## Does the in-plane ¹⁷O Knight shift distinguish chiral from helical pairing in Sr₂RuO₄?

For a unitary triplet state the spin susceptibility is said to be

$$\frac{\chi_{ij}}{\chi_n}=\delta_{ij}-\big\langle\hat d_i\hat d_j\,[1-Y(\mathbf k,T)]\big\rangle ,$$

with $\chi_n$ the normal-state value, $Y$ the Yosida function and brackets a Fermi-surface average. What is the smallest model showing this? What does it give, in a field along $x$, for chiral $\mathbf d=\Delta\hat z(\hat k_x+i\hat k_y)$ and helical $\mathbf d=\Delta(\hat x\hat k_x+\hat y\hat k_y)$?

---

**Answer**

The building block has four fermion modes, $(\pm\mathbf k,\uparrow\downarrow)$. Assume mean-field pairing, a spin-degenerate band, linear response and $\mathbf d$ fixed in size and direction; set $k_B=1$. Unitarity, $\mathbf d\times\mathbf d^*=0$, makes $\mathbf d$ a real vector $\Delta\hat{\mathbf d}$ times a phase, which we absorb into the operators.

**One block.** With $\Psi=(c_{\mathbf k\uparrow},c_{\mathbf k\downarrow},c^\dagger_{-\mathbf k\downarrow},-c^\dagger_{-\mathbf k\uparrow})^T$,

$$H=\Psi^\dagger M\Psi+2\xi,\qquad M=\xi\tau_z-\mathbf b\cdot\boldsymbol\sigma+\Delta\,\tau_x\,\hat{\mathbf d}\cdot\boldsymbol\sigma .$$

Here $\xi$ is the energy from the Fermi level, $\mathbf b=-\mu_B\mathbf B$, and $\tau$, $\sigma$ are particle-hole and spin Pauli matrices. Let $E^2=\xi^2+\Delta^2$ and let $\theta$ be the angle between $\mathbf b$ and $\hat{\mathbf d}$. Then

$$M^2=E^2+b^2-2\xi\tau_z\,\mathbf b\cdot\boldsymbol\sigma-2b\Delta\cos\theta\,\tau_x .$$

The last two terms anticommute, so the excitation energies and grand potential are

$$E_\pm^2=E^2+b^2\pm2b\sqrt{\xi^2+\Delta^2\cos^2\theta},$$

$$\Omega=2\xi-2T\sum_\pm\ln\left(2\cosh\frac{E_\pm}{2T}\right).$$

The $b^2$ term of $\Omega$ is linear in $\cos^2\theta$, hence $-\partial_b^2\Omega|_{b=0}=\chi_\parallel\cos^2\theta+\chi_\perp\sin^2\theta$. A parallel field shifts $E$ by $\pm b$, whereas a perpendicular field shifts $\xi$. Therefore

$$\chi_\parallel=\frac1T\,\mathrm{sech}^2\frac{E}{2T},\qquad \chi_\perp=2\,\frac{\partial}{\partial\xi}\left(\frac{\xi}{E}\tanh\frac{E}{2T}\right).$$

**Summing blocks.** For a constant density of states over all $\xi$,

$$\int\chi_\perp\,d\xi=4,\qquad\int\chi_\parallel\,d\xi=4Y,\qquad Y\equiv\int_{-\infty}^{\infty}\frac{d\xi}{4T}\,\mathrm{sech}^2\frac{E}{2T}.$$

At $\Delta=0$ both integrals equal 4, so pairing leaves the response perpendicular to $\mathbf d$ unchanged. Each direction contributes $\delta_{ij}-\hat d_i\hat d_j(1-Y)$ relative to the normal state, and averaging gives your formula.

**Fewest directions.** Keep $\hat{\mathbf k}=\pm\hat x,\pm\hat y$ with equal weights, adding $\pm\hat z$ for the Balian–Werthamer (BW) state $\mathbf d=\Delta\hat{\mathbf k}$. The ratio $r=\chi_{xx}/\chi_n$ is

$$r_{\rm chiral}=1,\qquad r_{\rm helical}=\frac{1+Y}{2},\qquad r_{\rm BW}=\frac{2+Y}{3}.$$

The general formula on a cylinder (sphere for BW) gives the same values, because $|\mathbf d|$ is constant and $\langle\hat d_x^2\rangle=0,\ 1/2,\ 1/3$ respectively.

**Landau correction.** Add a molecular field with $F_0^a>-1$. The spin polarization obeys $m=r\chi_0(b-F_0^am/\chi_0)$, where $\chi_0$ is the noninteracting normal susceptibility. Dividing $m/b$ by its value at $r=1$ gives

$$\frac{\chi_{xx}}{\chi_n}=\frac{(1+F_0^a)\,r}{1+F_0^a\,r},\qquad\text{for BW:}\quad\frac{(1+F_0^a)(2+Y)}{3+F_0^a(2+Y)} .$$

The table lists the model's $\chi_{xx}/\chi_n$ for $F_0^a=0$ and, in parentheses, for an assumed $F_0^a$ of −0.5.

| $\Delta/T$ | $Y$ | chiral | helical | BW |
|---|---|---|---|---|
| 1 | 0.814 | 1 (1) | 0.907 (0.830) | 0.938 (0.883) |
| 2 | 0.474 | 1 (1) | 0.737 (0.583) | 0.825 (0.701) |
| 4 | 0.097 | 1 (1) | 0.549 (0.378) | 0.699 (0.537) |
| $\infty$ | 0 | 1 (1) | 1/2 (0.333) | 2/3 (0.500) |

**Knight shift.** Take $K=K_{\rm orb}+A\chi_{xx}$, with constant orbital shift $K_{\rm orb}$ and hyperfine coupling $A$. Under these premises the chiral state leaves the in-plane ¹⁷O shift unchanged, while in the helical state its spin part falls to the fraction $(1+F_0^a)/(2+F_0^a)$ of the normal value as $T\to0$.

The chiral response stays at its normal value, whereas the helical and BW responses fall with growing $\Delta/T$ and level off, the helical one lower at equal $F_0^a$. The curves show $\chi_{xx}/\chi_n$, which is also the spin part of the shift relative to the normal state, for $F_0^a=0$ and for the assumed $F_0^a$ of −0.5. The negative Landau parameter deepens the drop, moving the helical limit from 1/2 to 0.333 and the BW limit from 2/3 to 0.500.

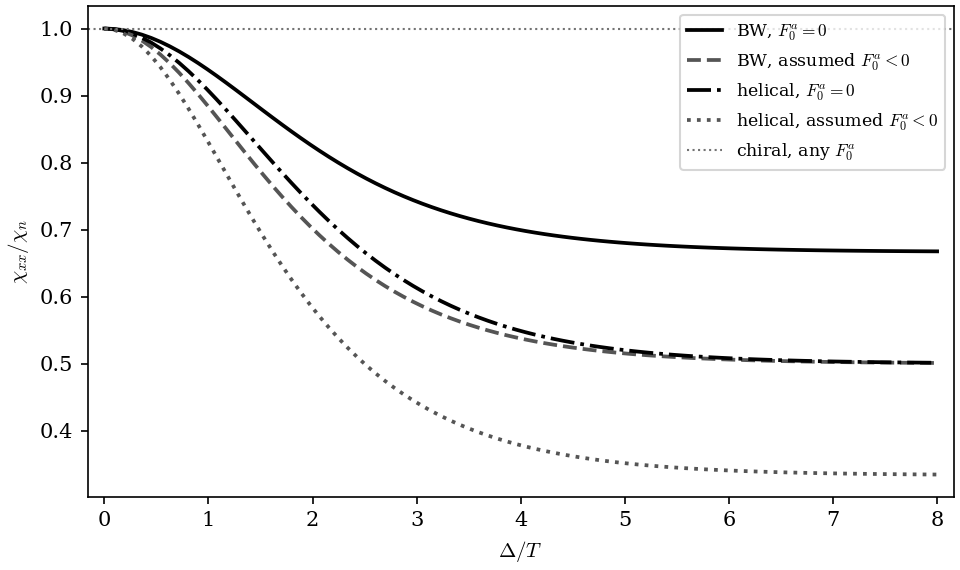

